\section*{Lindemann--Gilvarry melting curve of a model of aluminium to 80 GPa}

\subsection*{Problem}

Fcc aluminium is modelled as a harmonic crystal whose frequencies depend on volume. It is taken to melt when the root-mean-square displacement of an atom reaches a fixed fraction $f$ of the nearest-neighbour distance $d$ (Lindemann criterion).

\textbf{Conventions.} $V$ is the volume per atom of the solid. $V_0$ is its value at zero pressure and $T_0=293$ K, and $x=V/V_0$. $\langle u^2\rangle$ sums all three Cartesian components. $\theta$ is the Debye temperature, $\alpha$ the volume expansion coefficient, $K_T$ the isothermal bulk modulus, $M$ the atomic mass and $k$ the Boltzmann constant. The Gr\"uneisen parameter is
\begin{equation}
\gamma=-\frac{d\ln\theta}{d\ln V}.
\end{equation}

\textbf{Compiled values for fcc Al.}
\begin{itemize}
\item $C_{11}=106.75$ GPa and $C_{12}=60.41$ GPa, room temperature (Blaschke).
\item Debye temperature $\theta_0=428$ K, temperature not stated (Wikipedia).
\item Linear expansion $\alpha_L=23.1$ ppm/K at 293 K (Kaye and Laby Online, NPL).
\end{itemize}
The model assigns all of them to the state $x=1$, $T=T_0$, and takes the elastic constants as isothermal. The atomic mass is $M=26.98$ amu.

\textbf{Assumed for the model.}
\begin{itemize}
\item Atomic volume $V_0=16.5$ \AA$^3$.
\item Lindemann fraction $f=0.11$, the same at all pressures.
\item $\gamma=\gamma_0x$.
\item Classical vibrations at and above $T_0$.
\item A second-order Birch--Murnaghan isotherm at $T_0$:
\begin{equation}
P_0(x)=\tfrac32K_0\left(x^{-7/3}-x^{-5/3}\right).
\end{equation}
\end{itemize}

\textbf{Tasks.}
\begin{enumerate}
\item[(a)] Derive $d\ln T_m/d\ln V$ and $d\ln T_m/dP$ along the melting curve.
\item[(b)] Find the melting temperature and the slope $dT_m/dP$ at zero pressure.
\item[(c)] Tabulate the melting curve to 80 GPa.
\item[(d)] Find the error at 80 GPa from a straight line drawn with the initial slope, and from using the volume of the solid at $T_0$.
\end{enumerate}

\subsection*{Solution}

\textbf{1. Mean square displacement.} Take $N$ equivalent atoms and $3N$ modes of frequency $\omega_j$. Equipartition gives each mode the mean potential energy $kT/2$, so
\begin{equation}
M N\langle u^2\rangle=\sum_{j=1}^{3N}\frac{kT}{\omega_j^2}
\quad\Rightarrow\quad
\langle u^2\rangle=\frac{3kT}{M}\,\overline{\omega^{-2}} .
\end{equation}
The normalised Debye density of modes is $3\omega^2/\omega_D^3$ up to $\omega_D=k\theta/\hbar$. Hence
\begin{equation}
\overline{\omega^{-2}}=\int_0^{\omega_D}\frac{3\omega^2}{\omega_D^3}\,\frac{d\omega}{\omega^2}=\frac{3}{\omega_D^2},
\qquad
\langle u^2\rangle=\frac{9\hbar^2T}{Mk\theta^2}.
\end{equation}

\textbf{2. Melting temperature against volume.} In the fcc lattice the cubic cell of edge $a$ holds four atoms, so $V=a^3/4$. With $d=a/\sqrt2$ this gives $d^3=\sqrt2\,V$. Setting $\langle u^2\rangle=f^2d^2$,
\begin{equation}
T_m=\frac{f^2Mk\,\theta^2d^2}{9\hbar^2}\ \propto\ M\theta^2V^{2/3}.
\end{equation}
$M$ and $f$ are constant and $\theta$ depends on $V$ alone. Taking the logarithmic derivative,
\begin{equation}
\frac{d\ln T_m}{d\ln V}=-2\gamma+\frac23=-2\left(\gamma-\frac13\right).
\end{equation}

\textbf{3. Melting temperature against pressure.} Both $P$ and $T$ change along the melting curve, so the volume of the solid changes by
\begin{equation}
d\ln V=-\frac{dP}{K_T}+\alpha\,dT_m .
\end{equation}
Write $g=2(\gamma-1/3)$ and insert $d\ln T_m=-g\,d\ln V$:
\begin{equation}
\frac{d\ln T_m}{dP}=\frac{g}{K_T}-g\,\alpha T_m\frac{d\ln T_m}{dP}.
\end{equation}
Solving for the derivative,
\begin{equation}
\frac{d\ln T_m}{dP}=\frac{2(\gamma-1/3)}{K_T\left[1+2(\gamma-1/3)\,\alpha T_m\right]} .
\end{equation}
This answers (a). All quantities on the right belong to the solid at melting.

\textbf{4. Thermal equation of state.} All frequencies scale with $\theta$, so the classical free energy per atom is
\begin{equation}
F=\Phi(V)+3kT\ln\frac{\theta(V)}{T}+cT,
\end{equation}
with $c$ constant. Then $P=-(\partial F/\partial V)_T=-\Phi'(V)+3kT\gamma/V$, and
\begin{equation}
\alpha K_T=\left(\frac{\partial P}{\partial T}\right)_V=\frac{3k\gamma}{V}.
\end{equation}
For $\gamma=\gamma_0x$ the right side is a constant, $b=3k\gamma_0/V_0=\alpha_0K_0$. Integration at fixed volume gives
\begin{equation}
P(x,T)=P_0(x)+b\,(T-T_0).
\end{equation}
The thermal term does not depend on $x$, so the bulk modulus follows from the isotherm:
\begin{equation}
K_T(x)=-x\frac{dP_0}{dx}=\frac{K_0}{2}\left(7x^{-7/3}-5x^{-5/3}\right),
\qquad \alpha=\frac{b}{K_T}.
\end{equation}
From $d\ln\theta/dx=-\gamma/x=-\gamma_0$,
\begin{equation}
\theta(x)=\theta_0\,e^{\gamma_0(1-x)} .
\end{equation}

\textbf{5. Reference quantities.} For a cubic crystal
\begin{equation}
K_0=\frac{C_{11}+2C_{12}}{3}=75.9\ \mathrm{GPa},
\qquad
\alpha_0=3\alpha_L=69.3\ \mathrm{ppm/K}.
\end{equation}
The thermal pressure coefficient and the Gr\"uneisen parameter are
\begin{equation}
b=\alpha_0K_0=5.26\ \mathrm{MPa/K},
\qquad
\gamma_0=\frac{bV_0}{3k}=2.09.
\end{equation}
The nearest-neighbour distance is $d_0=(\sqrt2\,V_0)^{1/3}=2.86$ \AA. At $x=1$ the Lindemann criterion gives
\begin{equation}
T_*=\frac{f^2Mk\,\theta_0^2d_0^2}{9\hbar^2}=1119\ \mathrm{K}.
\end{equation}
In units, $\mathrm{kg\,(J/K)\,K^2\,m^2/(J\,s)^2}=\mathrm{K}$, because $\mathrm{kg\,m^2/s^2}=\mathrm{J}$. $T_*$ is the melting temperature of the solid held at volume $V_0$, which requires a positive pressure $b(T_*-T_0)=4.34$ GPa.

\textbf{6. Melting curve in parametric form.} With $\theta(x)$ and $d=d_0x^{1/3}$,
\begin{equation}
T_m(x)=T_*\,x^{2/3}e^{2\gamma_0(1-x)},
\qquad
P_m(x)=P_0(x)+b\,[T_m(x)-T_0].
\end{equation}
Differentiation gives
\begin{equation}
\frac{dP_m}{d\ln x}=-K_T-2\left(\gamma-\frac13\right)bT_m .
\end{equation}
For $1/2\le x\le6/5$ both $K_T$ and $\gamma-1/3$ are positive. $P_m$ therefore falls steadily with $x$, and each pressure in the table has one root $x$ in this interval.

\textbf{7. Zero pressure.} The root of $P_m(x)=0$ is $x=1.050$, so
\begin{equation}
T_m(P=0)=936\ \mathrm{K}.
\end{equation}
At this point $\gamma=2.20$, $K_T=62.0$ GPa and $\alpha=b/K_T=84.8$ ppm/K. The bracket in the slope formula is
\begin{equation}
1+2\left(\gamma-\frac13\right)\alpha T_m=1.30.
\end{equation}
The slope follows as
\begin{equation}
\frac{dT_m}{dP}=\frac{2(\gamma-1/3)\,T_m}{K_T\left[1+2(\gamma-1/3)\alpha T_m\right]}=43.5\ \mathrm{K/GPa}.
\end{equation}
This answers (b). Dropping the bracket would give 56.3 K/GPa: the solid would be treated as if heating along the melting curve did not expand it.

\textbf{8. Curve to 80 GPa.} The roots of $P_m(x)=P$ give the answer to (c):

\begin{center}
\begin{tabular}{rrrrrr}
$P$ (GPa) & $x$ & $\gamma$ & $K_T$ (GPa) & $T_m$ (K) & $dT_m/dP$ (K/GPa)\\
\hline
0 & 1.050 & 2.20 & 62 & 936 & 43.5\\
20 & 0.879 & 1.84 & 123 & 1701 & 34.1\\
40 & 0.787 & 1.65 & 181 & 2325 & 28.6\\
60 & 0.725 & 1.52 & 238 & 2857 & 24.7\\
80 & 0.679 & 1.42 & 294 & 3320 & 21.7\\
\end{tabular}
\end{center}

Pressure balance in the last row: the isotherm contributes $P_0=64.1$ GPa and the thermal term $b(T_m-T_0)=15.9$ GPa. Their sum is 80 GPa.

Displacement in the last row: $\theta=839$ K and $d=2.51$ \AA. Step 1 then gives $\sqrt{\langle u^2\rangle}=0.276$ \AA, which is $f d$ as required.

The slope falls from row to row. With $g=2(\gamma-1/3)$ and $\alpha K_T=b$ it takes the form
\begin{equation}
\frac{dT_m}{dP}=\frac{g\,T_m}{K_T+g\,bT_m}=\left(b+\frac{K_T}{g\,T_m}\right)^{-1}.
\end{equation}
In the table $K_T$ rises and $\gamma$ falls with pressure, and both changes lower the slope. The rise of $T_m$ raises it. The first two outweigh the third: $K_T/(gT_m)$ grows from row to row, from 17.7 MPa/K at zero pressure to 40.8 MPa/K at 80 GPa.

\textbf{9. Two shortcuts at 80 GPa.}

\emph{Straight line.} Extending the initial slope gives
\begin{equation}
T_m(0)+P\left.\frac{dT_m}{dP}\right|_{0}=4413\ \mathrm{K},
\end{equation}
too high by 1093 K.

\emph{Cold volume.} Solving $P_0(x)=P$ instead of $P_m(x)=P$ gives $x=0.645$, the compression at $T_0$. Inserted in $T_m(x)$ it yields 3688 K, too high by 368 K. The melting law needs the volume of the hot solid, which is larger at the same pressure. This answers (d).

Step 9 is plotted here for pressures from zero to 80 GPa, with $f=0.11$ and $V_0=16.5$ \AA$^3$ held fixed: the melting curve of the model and the two shortcuts. The straight line touches the melting curve at zero pressure and rises ever further above it, whereas the cold-volume curve lies too high from the start.

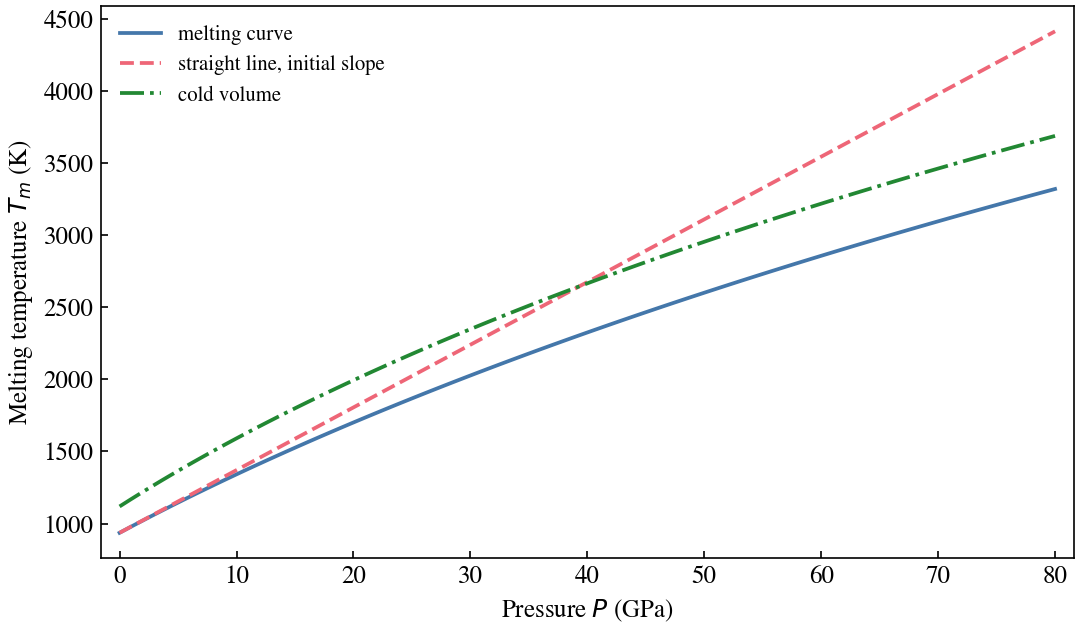

\textbf{10. Check of the classical displacement.} A quantum oscillator replaces $kT$ in step 1 by $(\hbar\omega/2)\coth(\hbar\omega/2kT)$. With $s=\omega/\omega_D$, $\langle u^2\rangle$ is multiplied by
\begin{equation}
\int_0^1\frac{\theta s}{2T}\coth\frac{\theta s}{2T}\,ds
=1+\frac{1}{36}\left(\frac{\theta}{T}\right)^2+\dots
\end{equation}
The leading correction on the melting curve is 0.47 percent at zero pressure and 0.18 percent at 80 GPa.

\textbf{Result.} Under the stated assumptions the melting temperature of the model rises from 936 K at zero pressure to 3320 K at 80 GPa, while the slope falls from 43.5 to 21.7 K/GPa.